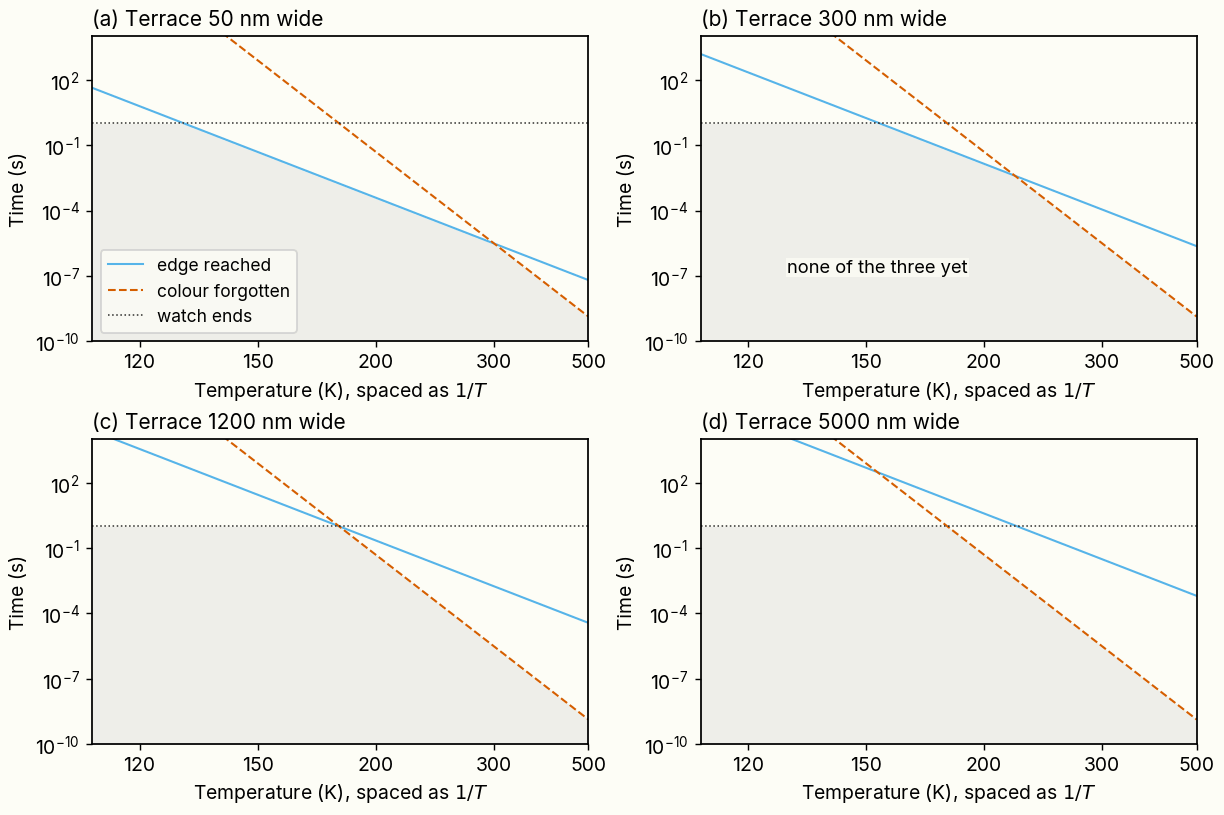

**Exercise**

An adatom moves over the hollows of a bare fcc (100) terrace, coloured like a chessboard. A straight exchange with a surface atom keeps the colour of its hollow; a hop to a neighbouring hollow changes it. The curves come from a rate model with rough, aluminium-like barriers and equal prefactors. They show the mean time to reach an edge from the centre line (blue) and the decay time of the colour memory (orange).

Your instrument resolves times from 1 ms to 1 s. You can prepare terraces 50, 300 or 1200 nm wide. Judge which event comes first by the shorter characteristic time.

1. Choose the best width for each experiment:
   - **A.** Record edge arrival before colour loss, at the lowest possible temperature.
   - **B.** Record colour loss before edge arrival, at the lowest possible temperature.
   - **C.** Record both orders of events on one terrace, changing only the temperature.
2. Would the terrace in panel (d) improve experiment B?
3. Use the crossings to find how the crossover time scales with width $w$. Explain the exponent from the slopes, then find the range of widths suitable for C.

**Solution**

**1.** For A, follow the blue line down to the dotted one. It gets there at the lowest temperature in (a), near 130 K, and orange is still far above. Choose 50 nm.

For B, orange must be the lower curve inside the 1 ms–1 s band. In (a) it takes over only at microseconds, too fast to record. In (b) it takes over near 220 K, in (c) already near 180 K. Choose 1200 nm.

For C, the crossing itself must lie inside the band. Only (b) achieves this, at about 4 ms. Choose 300 nm.

**2.** No. Orange does not depend on width, and in (d) it meets the dotted line at the same temperature as in (c). The limit is now the length of the watch, so a wider terrace cannot lower it.

**3.** From (a) to (c) the crossing rises from about $3\times10^{-6}$ s to 1 s, or 5.5 decades, while the width grows 24-fold, or 1.38 decades. The exponent is $5.5/1.38\approx4$.

The slopes explain it. Between 200 and 300 K orange falls by about 4.2 decades and blue by 2.1, so the hop barrier is twice the exchange barrier $E$, which controls the blue line. With $k$ Boltzmann's constant and $T$ the temperature,

$$
t_{\rm edge}\propto w^2e^{E/kT},\qquad t_{\rm colour}\propto e^{2E/kT}.
$$

Equality requires $e^{E/kT}\propto w^2$, hence $t_{\rm cross}\propto w^4$. Diffusion supplies only two of the four powers; the other two come from the cooling needed to restore the balance.

The band spans a factor of 1000 in time, but only $1000^{1/4}\approx5.6$ in width. Panel (c) marks its upper end, so C works between about $1200/5.6\approx210$ nm and 1200 nm. The fourth power belongs to this 2:1 barrier ratio; other ratios give other exponents.